Appendix A. Contrast loss of a grating image from synchronisation vibration

A.1 Conventions and result

In a scanner the mask stage and the wafer stage move together while the exposure slit passes over a wafer point. Let x be the coordinate on the wafer along the normal to the grating lines, fixed to the wafer. Let u(t) be the displacement of the image relative to the wafer along x, expressed at wafer scale. This displacement is the synchronisation error treated here.

The static image has intensity I(x) with period p and wavenumber k = 2π/p. The origin of x is put on a crest of the fundamental, so that

I(x) = I₀ + I₁ cos(kx) + (harmonics of order 2 and higher), with I₁ > 0.  (A1)

The fundamental contrast of the static image is C = I₁/I₀.

A wafer point collects light with a time weight w(t), normalised to ∫ w(t) dt = 1. Up to a constant factor, which cancels from every contrast, the dose is

D(x) = ∫ w(t) I(x − u(t)) dt.  (A2)

Let D₀ be the mean of D over a period and D₁ the coefficient of cos(kx) in D. The signed contrast factor is

M = (D₁/D₀) / (I₁/I₀).  (A3)

The fundamental contrast of the dose is |M|C when D has no sin(kx) term, which both derivations prove for the motions below. A negative M means that the crests and troughs of the fundamental have changed places.

Two motions are considered.

(i) Gaussian motion: the share of the weight w spent at displacements between u and u + du is g(u) du, where g is a Gaussian of mean zero and standard deviation s.

(ii) Sinusoidal motion: u = A sin θ, with θ growing uniformly in time. The weight w is constant over the exposure window, and the window holds a whole number of cycles. A is the amplitude from the centre to an extreme, half of the peak-to-peak motion.

The result is

M = exp(−2π²s²/p²) for Gaussian motion,  (A4)

M = J₀(2πA/p) for sinusoidal motion.  (A5)

Here J₀ is the Bessel function of order zero, defined by the series

J₀(z) = Σ (−1)ⁿ (z/2)²ⁿ / (n!)², summed over n = 0, 1, 2, …  (A6)

A.2 The image of the 32 nm grating

The example is a grating of pitch p = 32 nm on the wafer, imaged in vacuum by a model EUV scanner with an assumed wavelength λ = 13.5 nm and an assumed numerical aperture NA = 0.33.

Each source point sends a plane wave onto the periodic mask. The resulting diffraction orders reach the wafer with direction sines along x that are spaced by λ/p. Two orders whose indices differ by m interfere to give harmonic m of the intensity. Both pass the pupil only if mλ/p ≤ 2NA, because 2NA is the full width of the pupil in direction sine. The source points are mutually incoherent, so their intensities add and the condition holds for the whole image.

Here λ/p = 0.422 and 2NA = 0.660, which admits m = 1. For m = 2 the required separation is 0.844, which exceeds the pupil width. The image of this model scanner therefore contains a mean and a fundamental, and no higher harmonic. For it the contrast (Dmax − Dmin)/(Dmax + Dmin) equals |M|C. The derivations below keep the higher harmonics, so they do not rest on this property.

A.3 First derivation: averaging a phase factor

Take the complex Fourier coefficient of the dose at wavenumber k:

d = (1/p) ∫₀ᵖ D(x) exp(−ikx) dx.  (A7)

Insert (A2) and exchange the two integrations, which is permitted for a bounded intensity. At a fixed time, substitute y = x − u(t). The integral over y still covers one full period of a periodic function, so the shift of its limits has no effect. The substitution leaves a phase factor:

d = ⟨exp(−iku)⟩ × (1/p) ∫₀ᵖ I(y) exp(−iky) dy,  (A8)

where ⟨…⟩ is the average over the exposure with weight w. By (A1) the remaining integral, with its prefactor, equals I₁/2. The same steps with k replaced by zero give D₀ = I₀. Hence the motion multiplies the complex fundamental, relative to the mean, by

M = ⟨exp(−iku)⟩.  (A9)

Both motions spend equal weight at u and −u. The average of sin(ku) then vanishes, M is real, and the fundamental of the dose remains a pure cosine.

Gaussian motion. The average is

M = [1/(s√(2π))] ∫ exp(−u²/(2s²) − iku) du, over all real u.  (A10)

Complete the square in the exponent:

u²/(2s²) + iku = (u + iks²)²/(2s²) + k²s²/2.  (A11)

The last term is independent of u and leaves the integral as the factor exp(−k²s²/2). What remains is the integral of exp(−v²/(2s²)) along the line v = u + iks², parallel to the real axis. The integrand is analytic, so Cauchy's theorem allows the line to be moved down to the real axis if the vertical end pieces vanish. On these pieces v = ±L + iy with 0 ≤ y ≤ ks², and the modulus of the integrand is exp(−(L² − y²)/(2s²)). This tends to zero as L grows, while the length of the pieces stays fixed. The integral on the real axis is s√(2π), which cancels the prefactor. Therefore

M = exp(−k²s²/2) = exp(−2π²s²/p²),  (A12)

which is (A4).

Sinusoidal motion. Over whole cycles with constant weight, the time average is an average over the phase θ. With z = kA,

M = (1/2π) ∫₀^2π exp(−iz sin θ) dθ.  (A13)

Expand the exponential in powers of z. The series converges uniformly in θ and may be integrated term by term. Odd powers of sin θ average to zero. For an even power write sin θ = (exp(iθ) − exp(−iθ))/(2i) and expand by the binomial theorem. Every term that still depends on θ averages to zero, and the middle term remains:

⟨sin²ⁿ θ⟩ = (−1)ⁿ (2n)! / [(n!)² (2i)²ⁿ] = (2n)! / [4ⁿ (n!)²].  (A14)

The expansion of the exponential multiplies this average by (−iz)²ⁿ/(2n)! = (−1)ⁿ z²ⁿ/(2n)!. The factorial (2n)! cancels, and

M = Σ (−1)ⁿ (z/2)²ⁿ / (n!)² = J₀(kA) = J₀(2πA/p),  (A15)

which is (A5).

A.4 Second derivation: differential equations in the size of the motion

This route does not average a phase factor. It follows the dose profile in real space as the motion grows from zero, and takes the fundamental at the end. Let I be twice continuously differentiable, and let primes on I denote derivatives with respect to its argument. Since I is periodic, I, I′ and I″ are bounded, and the integrals below may be differentiated under the integral sign.

Gaussian motion. Put u = sζ, where ζ has the unit Gaussian density h(ζ) = exp(−ζ²/2)/√(2π). Then

D(x, s) = ∫ h(ζ) I(x − sζ) dζ.  (A16)

Differentiate with respect to s:

∂D/∂s = −∫ ζ h(ζ) I′(x − sζ) dζ.  (A17)

The density obeys dh/dζ = −ζh, so the right side equals ∫ (dh/dζ) I′(x − sζ) dζ. Integrate by parts. The end terms vanish with h, and the derivative of I′(x − sζ) with respect to ζ is −s I″(x − sζ). Two minus signs combine, and

∂D/∂s = s ∫ h(ζ) I″(x − sζ) dζ = s ∂²D/∂x².  (A18)

In the variable s² this is a diffusion equation with diffusion coefficient 1/2.

Now project on the fundamental. Define

a(s) = (2/p) ∫₀ᵖ D(x, s) cos(kx) dx.  (A19)

Multiply (A18) by (2/p) cos(kx), integrate over a period, and integrate the right side twice by parts. The end terms cancel because D and cos(kx) have period p, and the two derivatives moved onto cos(kx) give −k². Thus

da/ds = −k² s a, with a(0) = I₁.  (A20)

The solution is a(s) = I₁ exp(−k²s²/2). The projection on sin(kx) obeys the same equation and starts from zero, so it stays zero. Integrating (A18) over a period without a cosine gives zero on the right, so the mean dose stays at I₀. The ratio (A3) is then exp(−k²s²/2), which is (A4).

Sinusoidal motion. The dose is now

D(x, A) = (1/2π) ∫₀^2π I(x − A sin θ) dθ.  (A21)

Its first derivative with respect to A is

∂D/∂A = −(1/2π) ∫₀^2π sin θ I′(x − A sin θ) dθ.  (A22)

Use sin θ = −d(cos θ)/dθ and integrate by parts over the full cycle, where the end terms cancel. The derivative of I′(x − A sin θ) with respect to θ is −A cos θ I″, so

∂D/∂A = (A/2π) ∫₀^2π cos²θ I″(x − A sin θ) dθ.  (A23)

Differentiating (A22) once more gives

∂²D/∂A² = (1/2π) ∫₀^2π sin²θ I″(x − A sin θ) dθ.  (A24)

Divide (A23) by A and add (A24). Since cos²θ + sin²θ = 1,

∂²D/∂A² + (1/A) ∂D/∂A = ∂²D/∂x².  (A25)

Let a(A) be the projection (A19) of this dose. The same two integrations by parts in x turn (A25) into

d²a/dA² + (1/A) da/dA + k² a = 0.  (A26)

This is Bessel's equation of order zero in the variable kA. Its general solution is b₁ J₀(kA) + b₂ Y₀(kA). The function Y₀ diverges logarithmically as A → 0, while a(A) is bounded because the intensity is bounded. Hence b₂ = 0. Since J₀(0) = 1 and a(A) tends to I₁ as A → 0, b₁ = I₁, and

a(A) = I₁ J₀(kA).  (A27)

The projection on sin(kx) obeys (A26), is bounded and tends to zero as A → 0, so it vanishes for every A. The mean dose obeys (A26) with k = 0, whose solutions are a constant and ln A. Boundedness removes the logarithm, and the mean stays at I₀. The ratio (A3) is J₀(kA), which is (A5).

A.5 What each route assumes

Both routes share four premises. The image moves rigidly along x, without a change of its shape. Doses delivered at different times add linearly. Every wafer point of the grating sees the same weighted distribution of displacements. That distribution is the Gaussian or the whole-cycle sinusoid of Section A.1.

Wafer points at different positions along the scan enter the slit at different times and meet the vibration at different phases. For sinusoidal motion the third premise nevertheless follows from the fourth, because an average over whole cycles with constant weight is independent of the starting phase. For Gaussian motion it is a separate premise.

The first route further needs a bounded intensity, so that the integrations in (A8) may be exchanged. It needs no smoothness. Equation (A9) holds for any distribution of displacements, and the Gaussian and sinusoidal forms enter when the average is evaluated. A constant offset μ added to u multiplies M by exp(−ikμ), which shifts the fundamental by μ and leaves its contrast unchanged. The standard deviation s is therefore counted about the mean displacement.

The second route further needs an intensity with two continuous derivatives. The image of Section A.2 meets this condition, since it is a constant plus a cosine. The route also uses properties special to each motion: dh/dζ = −ζh for the Gaussian, and uniform growth of θ for the sinusoid. For the sinusoid it needs boundedness at A → 0 to exclude Y₀. In return, (A18) and (A25) govern the entire dose profile.

The whole-cycle premise can be relaxed with a bound. Let the window hold n = N + r cycles, with N whole and 0 ≤ r < 1, and let m_r be the average of exp(−iku) over the incomplete cycle. The average over the window is (N J₀ + r m_r)/n, with J₀ taken at kA. It differs from J₀ by r(m_r − J₀)/n. Both m_r and J₀ are averages of phase factors whose phases lie between −kA and kA, so their difference is at most 2kA in modulus. Hence

|⟨exp(−iku)⟩ − J₀(kA)| ≤ 2kAr/n < 2kA/n.  (A28)

For a given amplitude and pitch the bound 2kA/n tends to zero as n grows, so a sufficiently large number of cycles in the window makes the error as small as required, even if that number is not whole. For A = 2.83 nm, p = 32 nm and n = 100 the bound 2kA/n is 0.011.

A.6 Values for the 32 nm pitch

A sinusoid of amplitude A has standard deviation A/√2. The two motions are compared at equal standard deviation, so that A = √2 s. The factors M from (A4) and (A5) are:

s = 1 nm, A = 1.41 nm: Gaussian 0.9809, sinusoidal 0.9808
s = 2 nm, A = 2.83 nm: Gaussian 0.9258, sinusoidal 0.9244
s = 3 nm, A = 4.24 nm: Gaussian 0.8407, sinusoidal 0.8339

The near agreement follows from the series. Both factors begin with 1 − k²s²/2. The next terms are k⁴s⁴/8 for the Gaussian and k⁴s⁴/16 for the sinusoid, so to fourth order the sinusoidal factor is smaller by k⁴s⁴/16.

Solving (A4) for s turns a required factor M into a limit on Gaussian motion:

s = (p/π) √(ln(1/M)/2).  (A29)

To keep M = 0.95, s may reach 1.63 nm. For sinusoidal motion the smallest positive root of J₀(2πA/p) = 0.95 gives A = 2.29 nm.

The Gaussian factor is positive for every s. The sinusoidal factor reaches zero at 2πA/p = 2.405, the first zero of J₀, which is A = 12.2 nm here. At this amplitude the fundamental disappears from the dose. Since J₀ crosses zero with a negative slope, a slightly larger amplitude brings the fundamental back with reversed sign.

The standard deviation s is varied in the figure, which shows M for both motions at the fixed pitch p = 32 nm, with A = √2 s for the sinusoid. The two curves nearly coincide at small s and then separate. The Gaussian factor decays towards zero without changing sign, while the sinusoidal factor crosses zero at s = 8.66 nm and becomes negative.

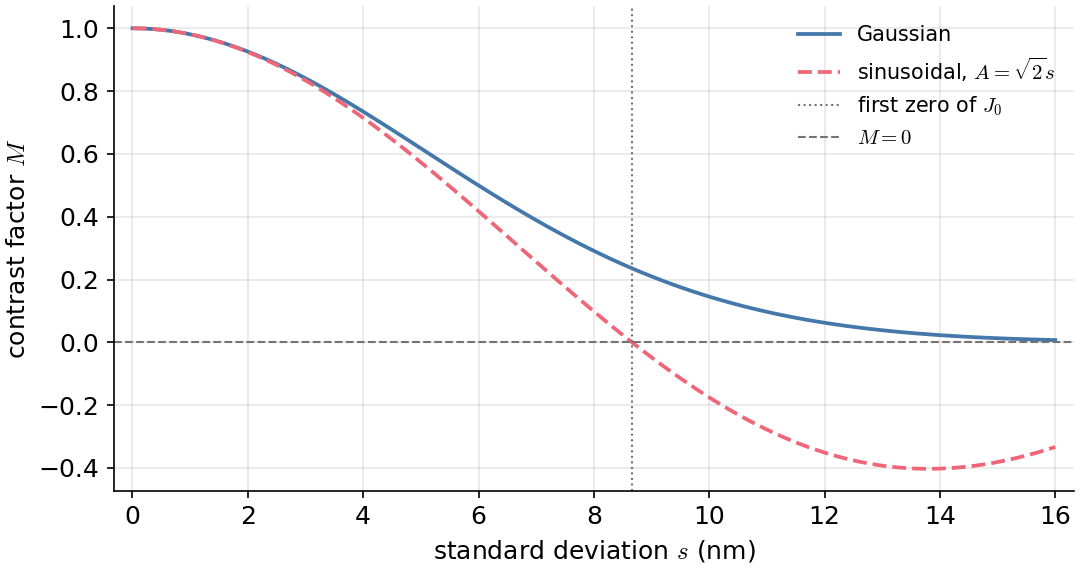

If Gaussian and sinusoidal motions occur together and are statistically independent over the window, the average in (A9) factorises and the two factors multiply. For s = 2 nm and A = 2.83 nm the product is 0.856.

The lost contrast makes the linewidth more sensitive to dose. Let the resist edge lie where the dose equals a fixed threshold, chosen equal to the nominal mean dose D₀, and let M > 0. If the dose rises by a relative amount δ, the edges satisfy (1 + δ)(1 + MC cos(kx)) = 1. The region above threshold then has the width

W = (p/π) arccos(−δ/[(1 + δ)MC]).  (A30)

At δ = 0 this is p/2, and to first order in δ the width grows by pδ/(πMC). The sensitivity to dose is thus multiplied by 1/M. With an assumed static contrast C = 0.8 and δ = 1 %, the first-order change is 0.127 nm without vibration and 0.138 nm with Gaussian motion of s = 2 nm.